# Virial partition of a repulsive interaction: margin comments

**The result.** Two fragments interact with energy $U(R)$ at internuclear distance $R$. The virial theorem splits $U$ into a kinetic part $\Delta T$ and a potential part $\Delta V$:

$$\Delta T=-U-R\,\frac{dU}{dR},\qquad \Delta V=2U+R\,\frac{dU}{dR}.$$

For $U=Ae^{-bR}$ this gives $\Delta T=(bR-1)U$ and $\Delta V=(2-bR)U$. For $U=C/R^n$ it gives $\Delta T=(n-1)U$ and $\Delta V=(2-n)U$. The comments below supply the premises and the steps.

## 1. What $T$ and $V$ contain

The nuclei are clamped on an axis at distance $R$, and the electrons obey the nonrelativistic Schrödinger equation. $T$ is the expectation value of the electronic kinetic energy. $V$ is the expectation value of all Coulomb terms: electron–nucleus, electron–electron and nucleus–nucleus. Hence $E(R)=T(R)+V(R)$ is the Born–Oppenheimer potential energy curve, nuclear repulsion included.

Each term of the potential function $v(\mathbf r;R)$ is an inverse distance. If all electron coordinates and the nuclear distance are multiplied by the same factor $\mu>0$, then

$$v(\mu\mathbf r;\mu R)=\mu^{-1}v(\mathbf r;R).$$

Here $\mathbf r$ stands for all electron coordinates, measured from a point that divides the internuclear axis in a fixed ratio. The nuclear positions then scale with $R$.

## 2. Why the nuclei must be scaled too

Let $\psi_R$ be the normalised $N$-electron eigenfunction at distance $R$, taken as the lowest state of its spin and spatial symmetry. Define the compressed function

$$\varphi_\lambda(\mathbf r)=\lambda^{3N/2}\,\psi_R(\lambda\mathbf r),\qquad \lambda>0.$$

The prefactor keeps it normalised. Use it as a trial function for the molecule with nuclear distance $R/\lambda$. Two derivatives act in the kinetic energy, so that term acquires $\lambda^2$. In the potential energy, substitute $\mathbf s=\lambda\mathbf r$:

$$\int|\psi_R(\mathbf s)|^2\,v(\mathbf s/\lambda;R/\lambda)\,d\mathbf s=\lambda V(R).$$

The homogeneity of $v$ applies because electrons and nuclei have been scaled together. The energy of the trial function is therefore

$$w(\lambda)=\lambda^2T(R)+\lambda V(R).$$

## 3. Where the derivative of $E$ comes from

The function $\varphi_\lambda$ need not be an eigenfunction at distance $R/\lambda$. It does have the symmetry of $\psi_R$, because a common scaling of the coordinates preserves rotations about the axis, reflections through planes containing it, and permutations of electrons. The variational principle then gives

$$w(\lambda)-E(R/\lambda)\ge 0,$$

with equality at $\lambda=1$. The left side has a minimum there. Assume that $E$ is differentiable at $R$. The derivative of the left side vanishes at $\lambda=1$, and the chain rule gives

$$2T+V=\left.\frac{d}{d\lambda}E(R/\lambda)\right|_{\lambda=1}=-R\,\frac{dE}{dR}.$$

Insert $V=E-T$ to find $T$, then subtract $T$ from $E$ to find $V$:

$$T=-E-R\frac{dE}{dR},\qquad V=2E+R\frac{dE}{dR}.$$

The term $-R\,dE/dR$ is the distance times the force that drives the nuclei apart. It vanishes at a stationary point of the curve, where $2T+V=0$.

## 4. What is subtracted

Let each separated fragment be an atom or atomic ion in a normalisable ground state. The argument of comment 3 applies with one nucleus at the origin, and no distance is left to differentiate. Thus $2T_f+V_f=0$, or $T_f=-E_f$ and $V_f=2E_f$. Summation over the fragments gives $T_\infty=-E_\infty$ and $V_\infty=2E_\infty$.

Define $U=E-E_\infty$, $\Delta T=T-T_\infty$ and $\Delta V=V-V_\infty$. Since $E_\infty$ is constant, $dE/dR=dU/dR$, and subtraction yields

$$\Delta T=-U-R\frac{dU}{dR},\qquad \Delta V=2U+R\frac{dU}{dR}.$$

This step uses $E_\infty$ as a constant; it does not require that $E(R)$ tend to $E_\infty$. Free ions may therefore serve as the reference even if the curve leads to neutral atoms at large $R$. Replacing one such reference by another that lies lower by $\delta$ adds $\delta$ to $U$, $-\delta$ to $\Delta T$ and $2\delta$ to $\Delta V$.

## 5. One local exponent covers both forms

Where $U\neq0$, define

$$\nu(R)=-\frac{R}{U}\frac{dU}{dR}.$$

The partition becomes

$$\Delta T=(\nu-1)U,\qquad \Delta V=(2-\nu)U.$$

For $U=Ae^{-bR}$, differentiation gives $dU/dR=-bU$, so $\nu=bR$. For $U=C/R^n$ it gives $dU/dR=-nU/R$, so $\nu=n$. These are the two stated results.

For a repulsive energy, $U>0$, the signs follow:

| Local exponent | $\Delta T$ | $\Delta V$ |
|---|---|---|
| $\nu<1$ | negative | positive |
| $1<\nu<2$ | positive | positive |
| $\nu>2$ | positive | negative |

A repulsion with $\nu>2$ is thus a kinetic energy increase partly cancelled by a potential energy decrease.

## 6. The sign of a part is not the sign of its change

For the exponential form with $A>0$ and $b>0$, differentiate the two parts:

$$\frac{d\Delta T}{dR}=b(2-bR)U,\qquad \frac{d\Delta V}{dR}=b(bR-3)U.$$

Their sum is $-bU=dU/dR$, as required. A small compression raises $\Delta T$ if $bR>2$ and lowers $\Delta V$ if $bR>3$. For $2<bR<3$ the potential part is negative, yet it rises on compression.

The curve of $\Delta V$ crosses zero at $bR=2$, where $\Delta T$ has its maximum, but reaches its own minimum only at $bR=3$. Plotted are $U$, $\Delta T$ and $\Delta V$ for the exponential form, each divided by $A$, against $bR$. Between the two marked distances, both parts rise as $R$ decreases, although they have opposite signs.

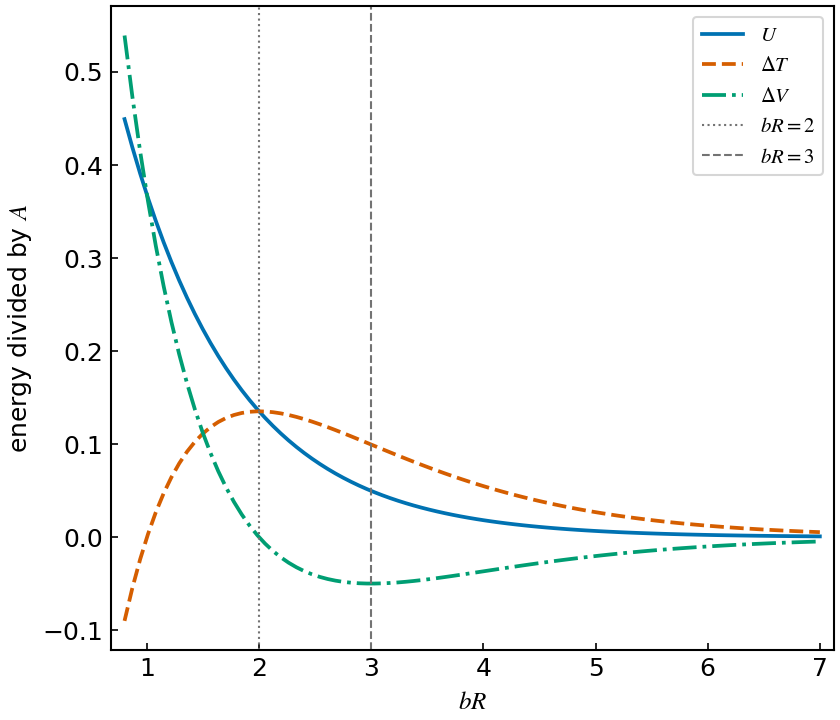

## 7. An integral form of the kinetic part

The product rule turns the kinetic formula into a total derivative:

$$\Delta T=-\frac{d}{dR}(RU).$$

If $RU\to0$ at large $R$, integration gives

$$\int_R^\infty\Delta T(R')\,dR'=R\,U(R).$$

For a curve with $U(R)>0$ this integral is positive. An exponential repulsion obeys this even at $bR<1$, where the local value of $\Delta T$ is negative: the positive values at larger distances outweigh the negative ones.

## 8. An exactly solvable repulsion

The exponential law can be followed from a wave function to its partition. Take one particle on a line, in units $\hbar=m=1$, with two attractive wells:

$$v(x;R)=-g\left[\delta(x-R/2)+\delta(x+R/2)\right],\qquad g>0.$$

Because $\delta(\mu x)=\delta(x)/\mu$ for $\mu>0$, this potential has the homogeneity used in comment 1. In one dimension the normalising factor is $\lambda^{1/2}$, and the rest of the argument is unchanged.

An odd bound state has $\psi\propto\sinh\kappa x$ between the wells and $\psi\propto\pm e^{-\kappa|x|}$ outside, with energy $E=-\kappa^2/2$. Continuity and the slope jump $-2g\psi$ at $x=R/2$ require

$$\kappa\left[1+\coth(\kappa R/2)\right]=2g,\qquad\text{or}\qquad \kappa=g(1-e^{-\kappa R}).$$

Set $u=\kappa R$. Then $gR=u/(1-e^{-u})$, which increases from 1 to infinity as $u$ runs from 0 to infinity. There is one odd bound state for each $gR>1$, and it is the lowest odd state.

The kinetic energy follows directly from $\frac12\int\psi'^2dx/\int\psi^2dx$. With $\psi(R/2)=1$ and $y=\kappa x$,

$$T=\frac{\kappa^2}{2}\;\frac{\displaystyle\int_0^{u/2}\frac{\cosh^2y}{\sinh^2(u/2)}\,dy+\frac12}{\displaystyle\int_0^{u/2}\frac{\sinh^2y}{\sinh^2(u/2)}\,dy+\frac12}
=\frac{\kappa^2}{2}\,\frac{e^u-1+u}{e^u-1-u}.$$

The energy curve gives the same value. Differentiating $E$ and $R$ with respect to $u$ and dividing,

$$R\frac{dE}{dR}=-\kappa^2\,\frac{u}{e^u-1-u},$$

so that $-E-R\,dE/dR$ equals the directly calculated $T$.

A single well has $E_\infty=-g^2/2$. The interaction energy is therefore

$$U=\frac{g^2-\kappa^2}{2}=g^2\left(e^{-u}-\tfrac12e^{-2u}\right)>0.$$

At large $R$ the difference $gR-u=ue^{-u}/(1-e^{-u})$ tends to zero. Hence $U/(g^2e^{-gR})\to1$: the repulsion becomes exponential with $b=g$. The expression for $R\,dE/dR$ gives $\nu-gR\to0$, and thus $\Delta T/U-(gR-1)\to0$.

## 9. Splitting a sum of terms

Let $U=\sum_iU_i$. The partition is linear in $U$ and its derivative, so each term may be assigned

$$\Delta T_i=-U_i-R\frac{dU_i}{dR},\qquad \Delta V_i=2U_i+R\frac{dU_i}{dR}.$$

The sums over $i$ are the kinetic and potential changes of the full state. The individual assignments depend on how $U$ was divided. Moving a function $f(R)$ from one term to another moves $-(f+Rf')$ of kinetic energy with it. This vanishes on an interval if and only if $(Rf)'=0$, that is, $f=c/R$.

A Coulomb term therefore carries no kinetic part. With $n=1$, the power-law result gives $\Delta T=0$ and $\Delta V=U$, for either sign of $C$.

## 10. Numerical illustration: a model Na⁺Cl⁻ pair

Describe the pair by a Born–Mayer repulsion and the Coulomb attraction of charges $+e$ and $-e$ in vacuum, relative to the free ions:

$$U(R)=Ae^{-bR}-\frac kR,\qquad k=\frac{e^2}{4\pi\varepsilon_0}.$$

Assume that this form represents the Born–Oppenheimer curve on an interval containing the distances used below. The assumed parameters are $b=$ 3 Å⁻¹ and an equilibrium distance $R_e=$ 2.4 Å. The numerical results belong to this model.

The condition $dU/dR=0$ at $R_e$ fixes the amplitude:

$$bAe^{-bR_e}=\frac{k}{R_e^2}\quad\Longrightarrow\quad A=\frac{k\,e^{bR_e}}{bR_e^2}.$$

This gives $A=$ 1120 eV. The second derivative at $R_e$ is $k(bR_e-2)/R_e^3$. It is positive because $bR_e=$ 7.2, so the stationary point is a minimum.

Write $U_{\rm rep}=Ae^{-bR}$. The complete partition is

$$\Delta T=(bR-1)U_{\rm rep},\qquad \Delta V=(2-bR)U_{\rm rep}-\frac kR.$$

The table compares $R_e$ with a compressed distance $R_1=$ 2.0 Å. All energies are in eV.

| Distance and term | $U$ | $\Delta T$ | $\Delta V$ |
|---|---:|---:|---:|
| $R_e$, repulsion | 0.833 | 5.167 | -4.333 |
| $R_e$, Coulomb | -6.000 | 0 | -6.000 |
| $R_e$, sum | -5.167 | 5.167 | -10.333 |
| $R_1$, repulsion | 2.767 | 13.833 | -11.067 |
| $R_1$, Coulomb | -7.200 | 0 | -7.200 |
| $R_1$, sum | -4.433 | 13.833 | -18.267 |

At $R_e$ the sums satisfy $\Delta T=-U$ and $\Delta V=2U$, as comment 4 requires where $dU/dR=0$. The whole kinetic increase is assigned to the repulsive term, although the pair as a whole is bound relative to its ions.

Compression from $R_e$ to $R_1$ raises $\Delta T$ by 8.667 eV and lowers $\Delta V$ by 7.934 eV. The energy $U$ rises by the difference, 0.733 eV. In this model, the resistance to compression is a kinetic energy increase that exceeds the accompanying potential energy decrease.